# Drift of an alkali interface sheet under negative gate bias

**Lecturer:** Take sodium ions in an oxide of thickness $X$ on 6H-SiC. At time $t=0$ they form a sheet of $N$ ions per unit area at the SiC interface, each with charge $+q$, where $q>0$ is the elementary charge. The gate is negative, and the magnitude of the voltage across the oxide is held at $V$. The claim is that the flat-band voltage rises by

$$
\Delta V_{FB}(t)=\frac{qN}{C_{ox}}\,\frac{mVt}{X^2},\qquad 0\le t\le t_a=\frac{X^2}{mV}.
$$

Here $m$ is the ion mobility, $C_{ox}=\varepsilon/X$ is the oxide capacitance per unit area, and $\varepsilon$ is the oxide permittivity. The sheet is small in the sense $qN\ll C_{ox}V$.

**Student:** A rise under negative bias looks like the wrong sign. Positive charge in an oxide lowers the flat-band voltage.

**Lecturer:** It does, and the amount depends on where the charge sits. Let $s$ be the distance from the SiC interface towards the gate, so that $s=0$ is the interface and $s=X$ is the gate. Fields are positive when they point towards the gate. All charges and energies are per unit area. The gate voltage is measured relative to the SiC bulk, and $\Delta V_{FB}$ is measured from the value at $t=0$.

**Student:** And what does a flat-band voltage mean while the ions are moving?

**Lecturer:** Freeze the ions where they are at time $t$. The flat-band voltage is the gate voltage that then makes the field in the SiC zero. It describes the ion arrangement at that instant, whatever bias produced the arrangement.

## First derivation: Gauss's law and the path of the sheet

**Lecturer:** Freeze the sheet at position $s$ and apply the flat-band voltage. The work-function difference and any charges that stay unchanged contribute a constant $V_0$, because electrostatics in a linear dielectric is additive. We need the part due to the ions.

At flat band the SiC has no field. The ions' part of the oxide field is therefore zero between the interface and the sheet. Gauss's law makes it jump by $qN/\varepsilon$ at the sheet:

$$
E_{ion}(x)=
\begin{cases}
0, & 0<x<s,\\
qN/\varepsilon, & s<x<X.
\end{cases}
$$

The potential at the gate minus that at the interface is minus the integral of this field. Hence

$$
V_{FB}(s)=V_0-\int_s^X\frac{qN}{\varepsilon}\,dx
=V_0-\frac{qN}{C_{ox}}\left(1-\frac{s}{X}\right).
$$

**Student:** So at $s=0$ the ions lower the flat-band voltage by $qN/C_{ox}$, and at $s=X$ they contribute nothing.

**Lecturer:** Yes. Moving them towards the gate removes a negative contribution, and that is the rise:

$$
V_{FB}(s)-V_{FB}(0)=\frac{qN}{C_{ox}}\frac{s}{X}.
$$

Now restore the drift bias. The gate is lower in potential than the interface by $V$, so the field points towards the gate. To lowest order in $N$ its value is $V/X$. A positive ion has velocity

$$
\frac{ds}{dt}=m\frac{V}{X},\qquad\text{so}\qquad s(t)=\frac{mVt}{X}.
$$

Putting this position into the rise gives

$$
\Delta V_{FB}(t)=\frac{qN}{C_{ox}}\frac{mVt}{X^2}.
$$

The sheet reaches the gate when $s=X$, which gives $t_a=X^2/(mV)$. If the ions then stay at the gate, the shift stays at $qN/C_{ox}$.

**Student:** One factor of $X$ comes from the field and the other from the position weighting?

**Lecturer:** Yes. The field is $V/X$, and a displacement $s$ counts as the fraction $s/X$. The capacitance contains a further $1/X$, so at fixed $N$, $m$, $V$ and $\varepsilon$ the rate of rise is $qNmV/(\varepsilon X)$.

## Second derivation: energy balance and terminal charge

**Student:** I distrust the position weighting. Can you get the result without solving for the field at flat band?

**Lecturer:** Stay at the drift bias and follow the energy. Let $Q_g$ be the gate charge and $Q_s$ the total charge on the SiC side, including charge held at the interface but excluding the mobile ions. The gate potential relative to the interface is $-V$. If the external circuit changes the gate charge by $dQ_g$, it delivers the energy $-V\,dQ_g$ to the oxide.

**Student:** Some of that energy could be stored in the field instead of being turned into heat.

**Lecturer:** Split the field into $E_0+E_1$. The part $E_0=V/X$ belongs to the oxide without ions. The part $E_1$ is due to the sheet with zero voltage across the oxide, so it is proportional to $N$ and satisfies $\int_0^X E_1\,dx=0$. The stored energy is

$$
W=\frac{\varepsilon}{2}\int_0^X(E_0+E_1)^2dx
=\frac{\varepsilon V^2}{2X}+\varepsilon E_0\int_0^X E_1\,dx+\frac{\varepsilon}{2}\int_0^X E_1^2\,dx .
$$

The first term is constant, the second is zero and the third is of order $N^2$. To first order in $N$, the stored energy does not change as the sheet moves.

The ions drift at constant speed in this order, so their kinetic energy does not change either. The delivered energy becomes heat. The heating power is force times velocity:

$$
-V\frac{dQ_g}{dt}=\left(qN\frac{V}{X}\right)\left(m\frac{V}{X}\right),
\qquad
\frac{dQ_g}{dt}=-\frac{qNmV}{X^2}.
$$

**Student:** The gate becomes more negative. How does that become a flat-band shift?

**Lecturer:** The number of ions in the oxide is fixed, and the structure as a whole is neutral. Thus $dQ_s=-dQ_g$, and after time $t$ the SiC-side charge has risen by

$$
\delta Q_s=\frac{qNmVt}{X^2}
$$

at the same oxide voltage. Now freeze the ions and let $U$ be the potential at the gate minus that at the interface. The oxide is a linear capacitor, so for either frozen arrangement

$$
\frac{dQ_s}{dU}=-C_{ox}.
$$

The graphs of $Q_s$ against $U$ before and after the drift are parallel straight lines. The later one lies higher by $\delta Q_s$. Flat band corresponds to one fixed value of $Q_s$: the space charge in the SiC is zero, and the charge held at the interface is taken to have the same value at both flat-band readings. To reach that value on the higher line, $U$ must be larger by $\delta Q_s/C_{ox}$.

At flat band there is no voltage drop inside the SiC, so the gate voltage changes by the same amount as $U$:

$$
\Delta V_{FB}(t)=\frac{\delta Q_s}{C_{ox}}=\frac{qN}{C_{ox}}\frac{mVt}{X^2}.
$$

The line ends when the displacement $mVt/X$ equals $X$, which again gives $t_a=X^2/(mV)$.

## A worked case

**Student:** Put numbers in, and say which are assumed.

**Lecturer:** The oxide is 100 nm thick and the temperature is 200 °C. The oxide voltage magnitude is 10 V and the sheet holds 10¹¹ ions per cm². For the model oxide I assume a relative permittivity of 3.9 and an ion mobility of 5 × 10⁻⁹ cm²/(V s) at this temperature. The numbers below are therefore the model's.

| Quantity | Value |
|---|---|
| Full shift $qN/C_{ox}$ | 0.464 V |
| Arrival time $t_a$ | 2 ms |
| Rise after 0.5 ms | 0.116 V |
| SiC-side charge gained by then | 4.01 × 10⁻⁹ C/cm² |

**Student:** No property of 6H-SiC went into that table.

**Lecturer:** The work-function difference cancels in the shift, and the field in the SiC is zero at flat band. The substrate affects the drift through the division of the applied gate voltage. Part of that voltage can drop inside the SiC, so $V$ in the formula is the oxide voltage, not the gate voltage.

## How small is a small sheet?

**Student:** You replaced the field on the sheet by $V/X$. The sheet changes the field it sits in.

**Lecturer:** Let $E_-$ be the field on its SiC side and $E_+=E_-+qN/\varepsilon$ the field on its gate side. The fixed oxide voltage requires $E_-s+E_+(X-s)=V$. The force per unit charge on a thin sheet is the mean of the two fields:

$$
\frac{E_-+E_+}{2}=\frac{V}{X}-\frac{qN}{\varepsilon}\left(\frac12-\frac{s}{X}\right).
$$

Define $r=qN/(C_{ox}V)$, $u=s/X$ and $\tau=mVt/X^2$. The equation of motion and its solution with $u(0)=0$ are

$$
\frac{du}{d\tau}=1-\frac r2+ru,\qquad
u(\tau)=\left(1-\frac r2\right)\frac{e^{r\tau}-1}{r}.
$$

As $r\to0$, $u\to\tau$, which is the stated law. The sheet starts slowly, because its image charge in the SiC pulls it back, and it speeds up near the gate. It leaves the interface if $r<2$. Its arrival time becomes

$$
t_{a,r}=\frac{X^2}{mV}\,\frac1r\ln\frac{1+r/2}{1-r/2}
=\frac{X^2}{mV}\left(1+\frac{r^2}{12}+\cdots\right).
$$

In the worked case $r$ is 0.0464. The rise at the reading time becomes 0.114 V instead of 0.116 V, and the arrival time is multiplied by 1.00018.

The flat-band rise, as a fraction of the full shift $qN/C_{ox}$, is plotted against time for the small-sheet law and for two denser sheets with $r$ equal to 0.464 and 1.39, with the ions staying at the gate after arrival. The oxide thickness is held at 100 nm, the oxide voltage magnitude at 10 V, the relative permittivity at 3.9 and the mobility at 5 × 10⁻⁹ cm²/(V s). The denser the sheet, the further its rise lags behind the straight line before it steepens, and the later it reaches the full shift.

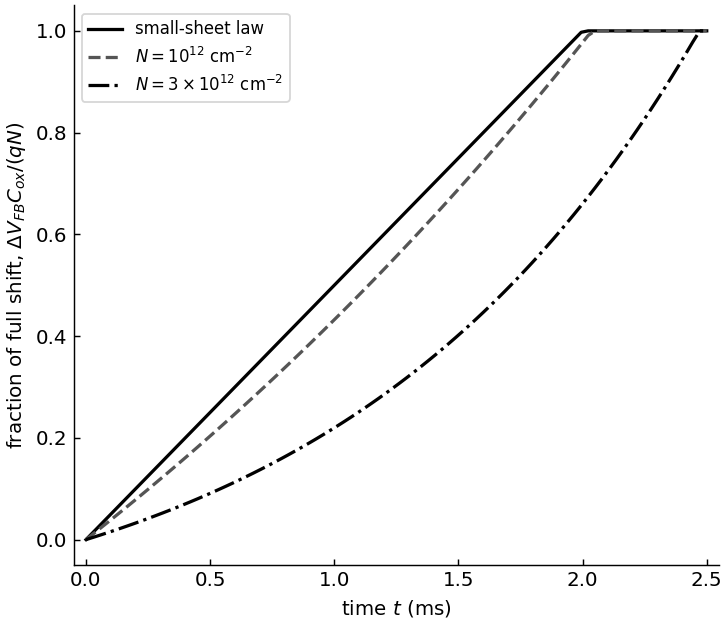

**Student:** At this temperature the ions also diffuse. Does the interface wall not push their mean position forward?

**Lecturer:** It does, and the lead can be bounded. Return to small $r$, and let $v=mV/X$. For dilute ions in thermal equilibrium with the oxide, the Einstein relation gives the diffusion coefficient $D=mk_BT/q$. Let the interface reflect ions, and extend the oxide beyond the gate plane so that arrival is left out. With $c$ the ion density divided by $N$, the flux is $J=vc-D\,\partial c/\partial s$, and $J=0$ at $s=0$.

For a smooth function $g(s)$, two integrations by parts give

$$
\frac{d\langle g\rangle}{dt}=\int_0^\infty g'J\,ds
=\int_0^\infty(vg'+Dg'')\,c\,ds+Dg'(0)c(0,t).
$$

Choose $g=s+(D/v)e^{-vs/D}$. Then $g'(0)=0$ and $vg'+Dg''=v$, so $\langle g\rangle$ grows at the constant rate $v$. Since $g(0)=D/v$,

$$
\langle s\rangle-vt=\frac Dv\left(1-\left\langle e^{-vs/D}\right\rangle\right).
$$

The right side lies between $0$ and $D/v=Xk_BT/(qV)$.

**Student:** The shift depends on the mean position, so diffusion can add at most the fraction $k_BT/(qV)$ of the full shift?

**Lecturer:** Yes, within that calculation. The first derivation is linear in the charge, so a spread-out distribution has $s$ replaced by $\langle s\rangle$. Here the bound is 1.89 mV. It does not cover arrival: diffusing ions do not share one position, so the sharp end at $t_a$ belongs to pure drift.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** Both use these:

- The oxide is a uniform linear dielectric, and the problem varies in one direction.
- The ions are singly charged, their number is fixed, and they are free to leave the interface at $t=0$.
- The mobility is constant, and the ions move by drift alone.
- The oxide voltage magnitude $V$ is constant during the drift.
- Terms of higher order in $r$ are dropped.
- The work-function difference and the other charges at flat band are the same at both readings.

**Student:** Then where are the routes independent?

**Lecturer:** In the link between ion motion and voltage.

The first route assumes Gauss's law at flat band. It integrates the ions' field to find the voltage for each sheet position, then inserts the path $s(t)$. It needs neither an energy balance nor the charge flowing in the external circuit.

The second route assumes energy conservation at the drift bias, with the work done on the ions turned into heat. It also needs overall neutrality and the linear charge–voltage relation of the oxide. It obtains the charge passed through the terminals and converts it to a voltage, without finding the ions' field at flat band.

**Student:** So the drift law $ds/dt=mV/X$ is common to both, and an error in the mobility would pass through both.

**Lecturer:** Yes. The agreement checks the step from a given displacement $s$ to the rise $(qN/C_{ox})(s/X)$, including its sign. The value of $m$ remains an input, and both routes give

$$
\Delta V_{FB}(t)=\frac{qN}{C_{ox}}\frac{mVt}{X^2},\qquad 0\le t\le\frac{X^2}{mV}.
$$